# How does channel stress in a fin respond to source/drain length, gate pitch, composition, orientation and relaxation?

**Question**

I am modelling a silicon p-channel fin along [110] with Si$_{0.5}$Ge$_{0.5}$ source and drain. The pattern repeats: one stressor of length $L_s=20$ nm, then silicon of length $L_c=30$ nm up to the next stressor. The fin has the same cross-section everywhere, and its total length is fixed.

I assume that a released stressor would be longer than its silicon-matched length by a fraction $e=0.02$. I also assume that the stressor is elastically isotropic, with Young's modulus $E_s=150$ GPa.

What happens to the channel stress, in sign and size, if I change one thing at a time?

1. Lengthen each stressor to 30 nm and leave $L_c$ alone.
2. Keep the period, but turn 5 nm of its silicon into stressor.
3. Lower the germanium fraction to 0.4.
4. Run the fin along [100] instead of [110].
5. Let each period grow by 0.1 nm instead of holding it fixed.

I would like to be able to guess the answers before computing them.

---

**Answer**

Treat each period as two springs in series. The stressor wants to lengthen, and the silicon has to give up exactly the length that the stressor gains.

## The law

Tension is positive. $L_s$ and $L_c$ are lengths in the silicon-matched state, before the stressor pushes. I take small strains, linear elasticity and uniform axial stress in each segment. The side faces are free, the substrate exerts no traction, and the interfaces transmit axial force without restraining lateral expansion.

Force balance with a uniform section gives both segments the same stress $\sigma$. Their strains are

$$\varepsilon_s=e+\frac{\sigma}{E_s},\qquad \varepsilon_c=\frac{\sigma}{E_c}.$$

All periods are alike, so fixing the total length fixes each period: $L_s\varepsilon_s+L_c\varepsilon_c=0$. Hence

$$\boxed{\sigma=-\frac{eL_s}{L_s/E_s+L_c/E_c}}$$

For $e>0$ the channel is compressed. To see the responses, write the same law as

$$\sigma=-eE_s\,\frac{r}{1+r},\qquad r=\frac{L_sE_c}{L_cE_s}.$$

At fixed $e$ and $E_s$, the lengths and the channel modulus act through $r$ alone. Differentiation gives

$$\frac{d\ln|\sigma|}{d\ln r}=\frac{1}{1+r}\equiv c,$$

where $c$ is the channel's share of the total compliance $L_s/E_s+L_c/E_c$. A small percentage change in $r$ therefore changes the stress by $c$ times that percentage.

## The starting point

For silicon I use the compiled values of Oses (2018): $C_{11}=165.64$ GPa, $C_{12}=63.94$ GPa and $C_{44}=79.51$ GPa. Under uniaxial stress, the cubic compliances give

$$\frac1{E_{110}}=\frac{C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}+\frac1{4C_{44}},$$

$$\frac1{E_{100}}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})}.$$

So $E_{110}=169$ GPa and $E_{100}=130$ GPa. With $E_c=E_{110}$, your model fin has $r=0.751$, $c=0.571$ and

$$\sigma_0=−1.29\ \text{GPa}.$$

This stress, like those below, belongs to the model with your assumed $e$ and $E_s$.

## 1. Longer stressors

**Reasoning.** A longer stressor has more misfit length to push with, so compression increases. But it is also a softer spring, so the stress grows less than in proportion to $L_s$. Here $r$ grows by a factor 3/2. If $c$ kept its starting value, the stress would grow by $(3/2)^c=1.26$. Since $c$ falls as $r$ grows, the true factor must be smaller than this, though still above 1.

**Calculation.** With $L_s=30$ nm, the law gives $\sigma=-1.59$ GPa, a factor of 1.24. Lengthening the stressor further brings the stress towards the limit $-eE_s=-3$ GPa.

## 2. More stressor in the same period

**Reasoning.** Now the pusher gets longer and the silicon gets shorter, and both increase $r$. The new lengths are equal, so $L_s/L_c$ rises from 2/3 to 1. That is the same ratio as in change 1, so the stress must be the same too, even though each stressor is shorter than it was there.

**Calculation.** With $L_s=L_c=25$ nm, $\sigma=-1.59$ GPa. Converting 5 nm of silicon does as much as adding 10 nm of stressor.

Stressor length $L_s$ is varied in the plot for the [110] fin, once with the silicon length held at $L_c=30$ nm and once with the period held at 50 nm, both with $e=0.02$ and $E_s=150$ GPa. The curves cross at the starting fin, $L_s=20$ nm; beyond it, compression grows faster at fixed period. That curve meets the marked stress at $L_s=25$ nm, the other only at 30 nm.

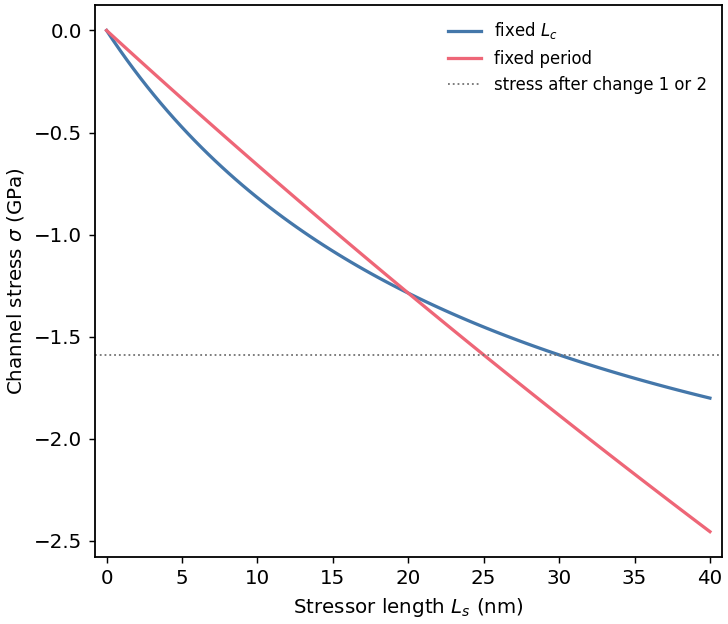

The same argument settles uniform scaling: shrink $L_s$ and $L_c$ by a common factor and the stress stays put.

## 3. Less germanium

**Reasoning.** Less misfit means less compression. This change needs one more model assumption: let $e$ be proportional to the germanium fraction and keep $E_s$ fixed. Then $r$ does not move, and the stress falls by the same factor as $e$.

**Calculation.** The misfit becomes $e=0.0160$ and the stress $\sigma=-1.03$ GPa, a factor of 0.800.

## 4. A fin along [100]

**Reasoning.** The isotropic stressor keeps its $e$ and $E_s$, while the silicon becomes softer along the fin. A softer channel yields more and pushes back less, so the compressive stress drops. If $c$ stayed fixed, the factor would be $(E_{100}/E_{110})^c=0.861$. But $c$ rises as the channel softens, so the true factor is a little lower.

**Calculation.** Replacing $E_{110}$ by $E_{100}$ gives $\sigma=-1.10$ GPa, a factor of 0.854.

Stress and strain move in opposite directions here. The channel strain is

$$\varepsilon_c=-\frac{eL_s}{L_c+L_sE_c/E_s},$$

whose magnitude increases when $E_c$ decreases. It goes from −0.762 % to −0.845 %. If your next step uses strain as its input, do not infer its trend from the stress.

## 5. A period that can grow

**Reasoning.** The stressor wants an extra length $eL_s=0.400 $ nm. Any growth $\delta$ of the period supplies part of that length without squeezing the silicon. Compression therefore falls by the fraction $\delta/(eL_s)$, here 25 %.

**Calculation.** The length condition becomes $L_s\varepsilon_s+L_c\varepsilon_c=\delta$, so

$$\sigma=-\frac{eL_s-\delta}{L_s/E_s+L_c/E_c}.$$

For $\delta=0.1$ nm this is −0.965 GPa. At $\delta=eL_s$ the stress vanishes, which is the state of a fin with free ends. The fixed total length is thus what turns misfit into channel stress.

## Summary

| Change | $\sigma$ (GPa) | $\sigma/\sigma_0$ |
|---|---:|---:|
| Starting fin | −1.29 | 1 |
| 1. Longer stressors | −1.59 | 1.24 |
| 2. More stressor, same period | −1.59 | 1.24 |
| 3. Less germanium | −1.03 | 0.800 |
| 4. Fin along [100] | −1.10 | 0.854 |
| 5. Period grows | −0.965 | 0.750 |

For a quick guess, ask two questions. Does the change alter the misfit length that must be absorbed? Does it alter the compliance that absorbs it? The stress is minus the first divided by the second.